# Does oxygen loosen a carbon atom at a graphite edge?

**Lecturer:** Here is the problem. A graphite layer ends at a step with a kink, and carbon is removed at the kink. One O atom is attached to the C atom due to leave, the pair departs as gaseous CO, and the next C atom is then oxidised in turn. All energies refer to 0 K, free atoms and molecules are in their ground states, and a positive energy must be supplied.

| Quantity | Symbol | Value | Origin |
|---|---|---|---|
| Cohesive energy of graphite, per atom | $E_\text{coh}$ | 7.374 eV | compiled value, Shin 2014 |
| Binding energy of O to the edge, relative to a free O atom | $E_X$ | 7 eV | assumed |
| Atomisation energy of CO | $D_\text{at}$ | 11 eV | assumed |
| Atomisation energy of O₂ | $D_2$ | 5 eV | assumed |

Find:

1. the energy $E_\text{des}$ to remove one C atom as CO, and its change from the bare edge;
2. the energy of oxidation by O₂ and that of the whole cycle, per C atom;
3. the ranges of $E_X$ in which oxidation releases energy, in which CO removal releases energy, and in which oxidation weakens the binding of carbon.

**Student:** I object to the data already. You give a bulk cohesive energy, but the atom leaves from an edge. Why should the two be related?

**Lecturer:** Because the kink repeats itself. Let the bare kink retreat along the step, far from any corner, until the edge has recovered its shape after the loss of $r$ atoms. The step length and the surface area are then what they were. With free atoms as the zero of energy, a crystal of $N$ atoms has the energy

$$U_N=-N E_\text{coh}+G,$$

where $G$ collects the surface, step and kink terms. Since $G$ is the same before and after,

$$\frac{U_{N-r}-U_N}{r}=E_\text{coh}.$$

So the removal energy of a bare atom, averaged over one repeat, is $E_0=E_\text{coh}=$ 7.374 eV. I take $E_X$ and $E_\text{des}$ as averages over the same repeat.

## The cycle

**Student:** Then I break the bond between C and the edge, and CO leaves. The C–O bond stays whole, so why isn't the answer simply $E_0$?

**Lecturer:** Your argument needs the C–O bond to have the same energy before and after. Let us avoid that premise and compare total energies. Write $S$ for the edge after the atom has left, $M$ for the atom and $X$ for the species attached to it. For a product $MX_n$, four energies are defined:

$$E_0=U(S)+U(M)-U(SM)$$

$$nE_X=U(SM)+nU(X)-U(SMX_n)$$

$$D_\text{at}=U(M)+nU(X)-U(MX_n)$$

$$E_\text{des}=U(S)+U(MX_n)-U(SMX_n)$$

Now go from $SMX_n$ to $S+MX_n$ by a detour. Pull off every $X$ as a free atom, at a cost $nE_X$. Remove the bare $M$, at a cost $E_0$. Let the free atoms combine, which returns $D_\text{at}$. In the sum, $U(SM)$, $U(M)$ and $nU(X)$ cancel, and what remains is the definition of $E_\text{des}$:

$$\boxed{E_\text{des}=E_0+nE_X-D_\text{at}}$$

**Student:** If $n=2$, the second $X$ may come off more easily than the first. Which of them is $E_X$?

**Lecturer:** Neither by itself. The definition fixes the sum of the stepwise energies, so $E_X$ is their mean. For CO, $n=1$ and the question doesn't arise.

**Student:** And the edge relaxes once the atom is gone. Doesn't that spoil the cancellation?

**Lecturer:** No, provided that $S$ is the same relaxed edge in $E_0$ and in $E_\text{des}$. The relaxation energy is part of $U(S)$, which enters both in the same way.

## Part 1: removing CO

**Student:** Then for $n=1$ I get

$$E_\text{des}=7.374\ \text{eV}+7\ \text{eV}-11\ \text{eV}=3.374\ \text{eV}.$$

**Lecturer:** Compare that with the bare edge:

$$E_0-E_\text{des}=D_\text{at}-E_X=11\ \text{eV}-7\ \text{eV}=4.000\ \text{eV}.$$

In this model, oxidation lowers the removal energy by 4.000 eV per C atom. For general $n$ the difference is $D_\text{at}-nE_X$, so modification weakens the binding if and only if

$$\frac{D_\text{at}}{n}>E_X.$$

The mean bond energy in the free product must exceed the mean binding energy of $X$ to the surface.

**Student:** So my intact bond was the mistake?

**Lecturer:** Yes. If C–O had the same energy at the edge and in the gas, then $E_X=D_\text{at}$ and $E_\text{des}=E_0$: no weakening at all. The gain comes from a C–O bond that grows stronger as carbon lets go of the edge.

**Student:** That sounds like bookkeeping. Can you show me a bond that does this?

**Lecturer:** Take a model with three orbitals in a row, $S$–$M$–$X$, all at energy zero, with one electron per orbital and no interaction between electrons. Let the coupling be $-a$ between $S$ and $M$ and $-b$ between $M$ and $X$, with $a,b>0$. The levels of the full row are $0$ and $\pm\sqrt{a^2+b^2}$. Two electrons fill the lowest level and the third sits at zero, so

$$U(SMX)=-2\sqrt{a^2+b^2},\qquad U(SM)=-2a,\qquad U(MX)=-2b.$$

The separate orbitals have zero energy. Hence $E_0=2a$, $D_\text{at}=2b$, and

$$E_X=2\sqrt{a^2+b^2}-2a,\qquad E_\text{des}=2\sqrt{a^2+b^2}-2b.$$

With assumed couplings $a=$ 3 eV and $b=$ 4 eV, these are:

| Energy | Value (eV) |
|---|---|
| $E_0$ | 6.0 |
| $D_\text{at}$ | 8.0 |
| $E_X$ | 4.0 |
| $E_\text{des}$ | 2.0 |

The cycle closes: $E_0+E_X-D_\text{at}$ gives 2.0 eV, which is $E_\text{des}$.

**Student:** Did you choose the couplings so that it would weaken?

**Lecturer:** Any positive pair does it in this model, because

$$E_0-E_\text{des}=2\left(a+b-\sqrt{a^2+b^2}\right)>0,$$

which follows from $(a+b)^2=a^2+b^2+2ab>a^2+b^2$. The orbital on $M$ is shared between two partners, and each bond is weaker for the presence of the other. Without any orbital model, the relation $E_0-E_\text{des}=D_\text{at}-E_X$ for $n=1$ shows that the two changes are equal: if $X$ weakens the hold of the edge on $M$, the edge weakens the hold of $M$ on $X$ by as much.

## Part 2: oxygen from O₂

**Student:** My oxygen comes as O₂, though. Shouldn't I count its binding from O₂ and put the smaller value into the formula?

**Lecturer:** You may, if you count CO from O₂ as well. Half an O₂ molecule costs

$$\frac{D_2}{2}=\frac{5\ \text{eV}}{2}=2.500\ \text{eV}$$

per O atom. Subtract it from both $E_X$ and $D_\text{at}$:

$$E_\text{des}=7.374\ \text{eV}+4.500\ \text{eV}-8.500\ \text{eV}=3.374\ \text{eV}.$$

The result stands. If you changed $E_X$ alone, you would find 0.874 eV, too low by half the atomisation energy of O₂.

**Student:** Then where does the O₂ bond count?

**Lecturer:** In the modification step. Splitting half a molecule costs $D_2/2$, and attaching the atom returns $E_X$:

$$E_\text{mod}=\frac{D_2}{2}-E_X=2.500\ \text{eV}-7\ \text{eV}=-4.500\ \text{eV}.$$

Add the removal step, and $E_X$ cancels:

$$E_\text{tot}=E_\text{mod}+E_\text{des}=E_0+\frac{D_2}{2}-D_\text{at}$$

$$E_\text{tot}=7.374\ \text{eV}+2.500\ \text{eV}-11\ \text{eV}=-1.126\ \text{eV}.$$

**Student:** The whole cycle releases energy, yet I must pay to remove CO?

**Lecturer:** Yes. Oxidation releases 4.500 eV, and removal then takes 3.374 eV. The binding energy $E_X$ divides a fixed total between the two steps. Each extra electronvolt released on oxidation is an extra electronvolt owed on removal.

**Student:** Is 3.374 eV then the activation energy?

**Lecturer:** It is a lower bound on the largest one in the repeat. For each atom, the path to free CO ends at the height of its own removal energy, so the highest point of the path can't lie lower. At least one atom of the repeat has a removal energy no smaller than the mean. The cycle compares end states and doesn't fix the height of the barrier between them.

## Part 3: the ranges of $E_X$

**Student:** Then I keep $E_0$, $D_\text{at}$ and $D_2$ and vary $E_X$. Oxidation releases energy when $E_\text{mod}<0$:

$$E_X>\frac{D_2}{2}=2.500\ \text{eV}.$$

Removal releases energy when $E_\text{des}<0$:

$$E_X<D_\text{at}-E_0=11\ \text{eV}-7.374\ \text{eV}=3.626\ \text{eV}.$$

And oxidation weakens the binding when $E_X<D_\text{at}=$ 11 eV.

**Lecturer:** Correct. Put them in order:

| Range of $E_X$ | Oxidation by O₂ | Removal of CO |
|---|---|---|
| below 2.500 eV | costs energy | releases energy |
| 2.500 to 3.626 eV | releases energy | releases energy |
| 3.626 to 11 eV | releases energy | costs energy, less than $E_0$ |
| above 11 eV | releases energy | costs more than $E_0$ |

The assumed 7 eV lies in the third range: oxidation runs downhill in energy, and removal needs a supply smaller than that for bare carbon.

The energy to be supplied per C atom is plotted against $E_X$ for each of the two steps, with $E_0=$ 7.374 eV, $D_\text{at}=$ 11 eV and $D_2=$ 5 eV held fixed. The oxidation line falls through zero at 2.500 eV, before the removal line rises through zero at 3.626 eV, so between these values both steps release energy. The removal line reaches the level of bare carbon only at $E_X=$ 11 eV, where the weakening ends.

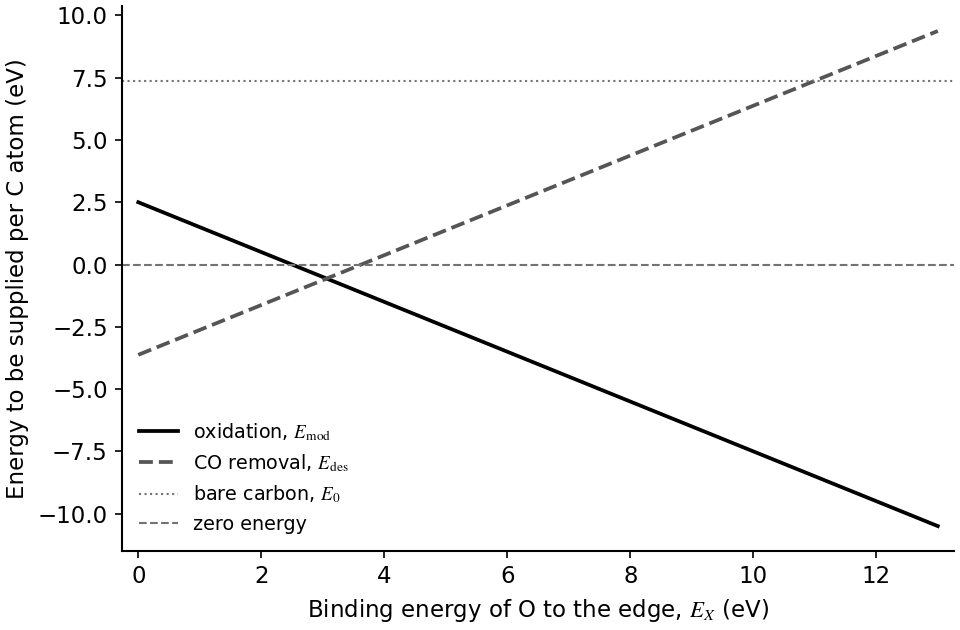

**Student:** Is there a reason why the second range exists at all?

**Lecturer:** Its width is

$$\left(D_\text{at}-E_0\right)-\frac{D_2}{2}=-E_\text{tot}=1.126\ \text{eV}.$$

Both steps can release energy for some $E_X$ if and only if the whole cycle does.

## Answers

For the model edge with the assumed oxygen energies:

1. $E_\text{des}=$ 3.374 eV per C atom, lower than the bare value by 4.000 eV.
2. Oxidation by O₂ releases 4.500 eV, and the whole cycle releases 1.126 eV per C atom.
3. Oxidation releases energy for $E_X>$ 2.500 eV, CO removal releases energy for $E_X<$ 3.626 eV, and the binding of carbon is weakened for $E_X<$ 11 eV.